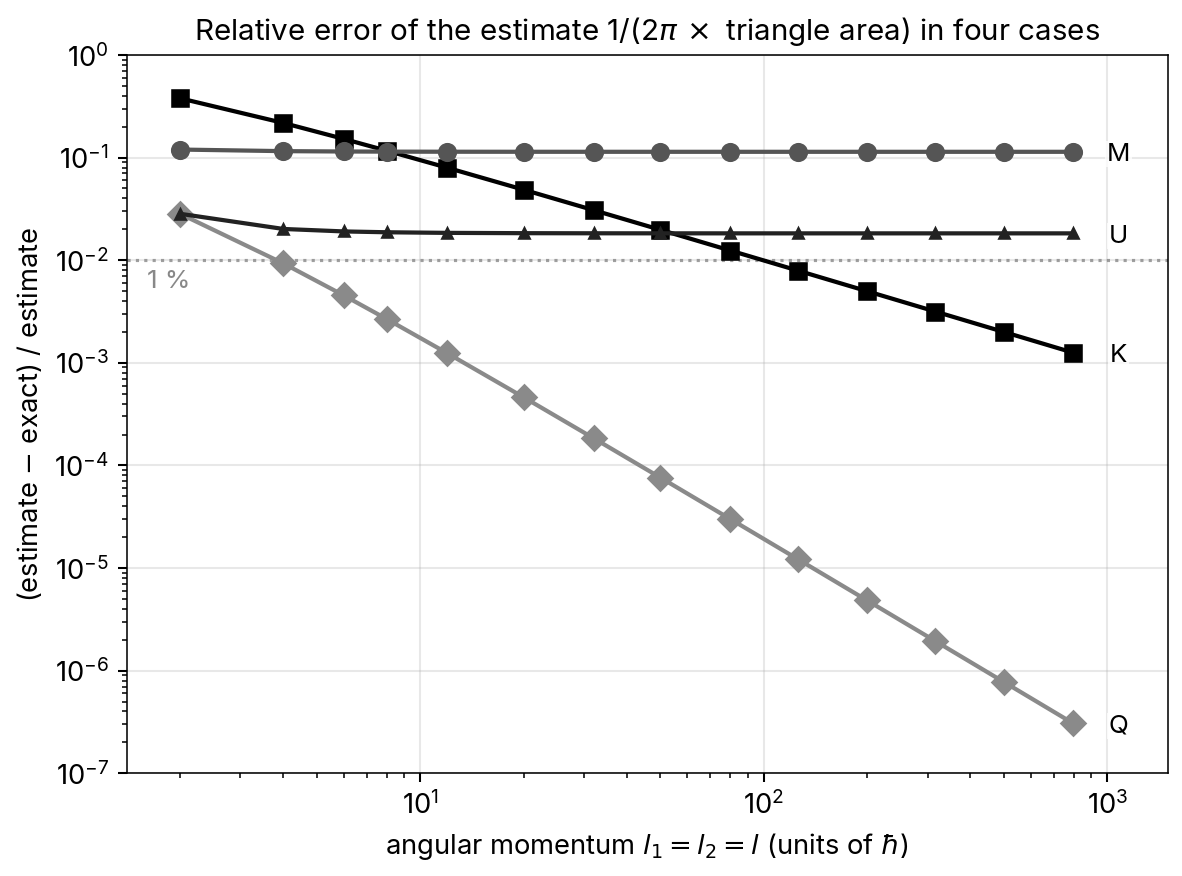

For integers $l_i$ that obey the triangle rule and have an even sum, the squared $3j$ symbol with zero projections has a geometric estimate,

$$W=\begin{pmatrix} l_1&l_2&l_3\\0&0&0\end{pmatrix}^2\approx\frac{1}{2\pi A},$$

where $A$ is the area of the triangle with sides $L_i=l_i+\tfrac12$. The figure compares this estimate with the exact closed form. Curve Q is the equilateral triple $(l,l,l)$, with $l$ even. K is the same triple with sides $l$ instead of $l+\tfrac12$. M is the stretched triple $(l,l,2l)$, and U is $(l,l,2)$.

Begin with K and Q, which differ only by half a quantum in each side. Between $l=20$ and $l=200$, K falls by one decade and Q by two. The slope of K comes from the area: shortening the sides from $L$ to $l$ reduces it by the factor $(l/L)^2\approx1-1/l$, so the estimate becomes too large by a fraction of about $1/l$. With the half included, no first-order error remains. Follow the dotted line from the left and note where each curve drops below it. The distance between those two places is the range of $l$ in which the half quantum alone decides whether the equilateral estimate is good to one per cent.

M and U level off instead. What they have in common is a length that does not grow with $l$. Let $s$ be half the perimeter of the triangle and $x_i=s-L_i$. Classically, $L_3$ can range from $|L_1-L_2|$ to $L_1+L_2$; its distance from the upper end is $2x_3$, and from the lower end the smaller of $2x_1$ and $2x_2$. When all the $x_i$ are large, the relative error is

$$\varepsilon\approx\frac1{64}\left(\frac1{s^2}+\frac1{x_1^2}+\frac1{x_2^2}+\frac1{x_3^2}\right).$$

In the equilateral triple every $x_i$ equals $L/2$, which gives $\varepsilon\approx7/(36L^2)$, the line Q. In $(l,l,2)$ two of them stay at $\tfrac54$ for every $l$. Each contributes $1/(64\times1.5625)=0.010$, so the formula predicts a floor at 0.020, and U settles slightly below that. At $l=2$ the curves U and Q start from one point, since both triples are then $(2,2,2)$. They separate because only one of the triangles grows in all directions.

In the stretched triple $x_3=\tfrac14$, and its term alone would give 0.25. The plateau of M lies at less than half of this: half a quantum from the turning point, the expansion has lost its value. The flatness of M offers a better correction. Read its height, subtract it from one, and multiply the estimate by the result. The exact limit of this factor is $\sqrt\pi/2$, and with it the stretched estimate is good to better than one per cent at every point drawn, including $l=2$.

The relevant scale is therefore $x_{\min}$, the smallest of the $x_i$, measured in units of $\hbar$. At $x_{\min}=\tfrac14$ the error is of order ten per cent or more; at $\tfrac54$ it is roughly one per cent for each of the $x_i$ that is so small, hence nearly three per cent at the common first point of U and Q, where all three are, and nearly two on the plateau of U; beyond that it falls roughly as $1/x_{\min}^2$. Large $l$ helps only if it makes $x_{\min}$ large.

The same scale tells us when the half quantum may be dropped. K suggests that this costs only $1/l$, but that result belongs to a triangle whose sides are all long. For $(l,l,2)$ at large $l$, the area is close to half the short side times $l$. Replacing the short side $2.5$ by $2$ multiplies the area by $0.8$. The ratio of exact value to estimate, $0.982$ on the plateau of U, becomes $0.982\times0.8=0.786$, an error of 21 per cent that no increase of $l$ removes. For the stretched triple the change is more drastic still: sides $l$, $l$ and $2l$ enclose no area, and the estimate diverges. There the half quanta, however small beside $l$, are what hold the triangle open.